**Reading cluster parameters from two nucleation fluxes**

**The data**

Two model films of an Al–Sc wiring alloy form Al₃Sc clusters at 573 K. The values below are made for the exercise and rounded as simulation output would be. J is the steady nucleation flux per lattice site, and x is the atomic fraction of single Sc atoms, which a source holds fixed.

Film 1: x₁ = 0.18 at.%, J₁ = 9.7 × 10⁻¹⁰ s⁻¹
Film 2: x₂ = 0.12 at.%, J₂ = 2.1 × 10⁻¹² s⁻¹

Each flux has an independent relative standard error of 5 %, rounding included. Clusters that reach L = 60 Sc atoms are removed. The task is to find the surface cost of a cluster and the rate at which it captures Sc.

**Step 1. Find the steady state**

Let N(n) be the number of clusters with n Sc atoms per lattice site. Clusters gain or lose one Sc atom at a time, with rates k⁺(n) and k⁻(n). The net flux from n to n+1 is

J = k⁺(n)N(n) − k⁻(n+1)N(n+1).

The constrained equilibrium distribution Neq makes this flux vanish at every size, so k⁻(n+1)Neq(n+1) = k⁺(n)Neq(n).

*Pause: which ratio turns the flux into a simple difference?*

Take y(n) = N(n)/Neq(n). Then

y(n) − y(n+1) = J/[k⁺(n)Neq(n)].

In the steady state no N(n) with 1 < n < L changes, so J is the same at every step. The Szilard boundary conditions are N(1) = Neq(1) and N(L) = 0, or y(1) = 1 and y(L) = 0. Summing from n to L−1 gives

N(n)/Neq(n) = J Σₘ₌ₙ^(L−1) 1/[k⁺(m)Neq(m)].

Setting n = 1 gives

J = 1 / Σₙ₌₁^(L−1) 1/[k⁺(n)Neq(n)].

**Step 2. Put in the model**

Sc forms an ideal dilute solution. Its assumed fraction in equilibrium with bulk Al₃Sc is xₑ = 0.009 at.%, and S = x/xₑ. Compact clusters capture Sc by diffusion:

k⁺(n) = βx n^(1/3)
Neq(n) = x S^(n−1) exp(−s aₙ), with aₙ = n^(2/3) − 1.

The unknowns are β and s, where s is the surface-energy coefficient divided by k_BT. Both are taken to be equal in the two films. Inserting the model gives

J = βx²/U, U = Σₙ₌₁^(L−1) uₙ, uₙ = n^(−1/3) S^(1−n) exp(s aₙ).

**Step 3. Separate the unknowns**

*Pause: which combination of the data is free of β?*

The ratio of the fluxes is:

J₁/J₂ = (x₁/x₂)² U₂(s)/U₁(s).

To see whether it fixes s uniquely, let A be the average of aₙ with weights uₙ/U. Since d ln U/ds = A,

d ln(J₁/J₂)/ds = A₂ − A₁.

*Pause: what is the sign of this slope?*

Going from film 1 to film 2 multiplies the weights by a factor proportional to (x₁/x₂)^(n−1). This factor grows with n, as does aₙ, so A₂ > A₁. The ratio rises steadily with s and admits at most one solution. Solving numerically gives

s = 10.01, with A₁ = 4.01 and A₂ = 5.68.

The surface-energy coefficient is s k_BT = 0.494 eV. Film 1 then gives

β = J₁U₁/x₁² = 15 s⁻¹.

The surface-energy coefficient s is varied in the plot, and each curve shows the β = JU(s)/x² that one film's flux then requires, with J and x held at that film's data, xₑ = 0.009 at.% and L = 60. Both curves rise with s, film 2's more steeply because A₂ > A₁, and they cross at the one pair of s and β that fits both films.

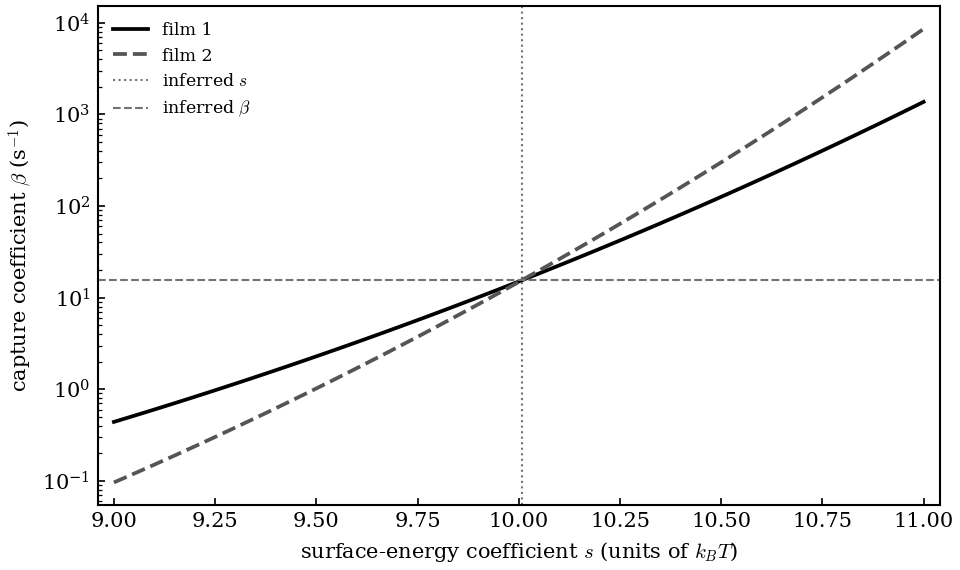

**Step 4. Carry the errors through**

*Pause: will s and ln β react equally to an error in J₁?*

To first order,

δs = (δln J₁ − δln J₂)/(A₂ − A₁).

From ln β = ln J₁ − 2 ln x₁ + ln U₁(s),

δln β = δln J₁ + A₁δs = (A₂δln J₁ − A₁δln J₂)/(A₂ − A₁).

For independent errors of equal relative size ε, the standard errors are

σ(s) = √2 ε/(A₂ − A₁) = 0.042
σ(ln β) = ε√(A₁² + A₂²)/(A₂ − A₁) = 0.21.

One standard error thus multiplies or divides β by 1.23. The error of ln β exceeds that of s because A₁ and A₂ are both larger than 1. These errors hold at fixed xₑ, so the inferred values belong to the model with that assumption.

**Step 5. Check the cutoff**

*Pause: what would moving L to infinity do to J?*

It adds the terms with n ≥ L to U, which lowers J. Treating n as continuous, Neq has its minimum at n* = [2s/(3 ln S)]³, which is 11.0 in film 1 and 17.1 in film 2. For n ≥ L, successive terms satisfy uₙ₊₁/uₙ < q, where

q = exp{s[(L+1)^(2/3) − L^(2/3)]}/S,

because the increments of n^(2/3) shrink with n. When q < 1, a geometric series bounds the relative drop in J by u_L/[(1 − q)U]. In film 2, q = 0.410 and the bound is 3.2 × 10⁻¹². The weighting argument of Step 3 makes the omitted fraction smaller still in film 1.

The bound contains exp(s a_L)/S^(L−1), whose exponent falls ever more steeply beyond n*. The dependence on L is therefore exponentially small once L lies well above n*.

**Step 6. Predict a population**

*Pause: is N(10) in film 1 equal to Neq(10)?*

The sum from Step 1 gives N(10)/Neq(10) = 0.697. The steady flux holds this population below its constrained equilibrium value.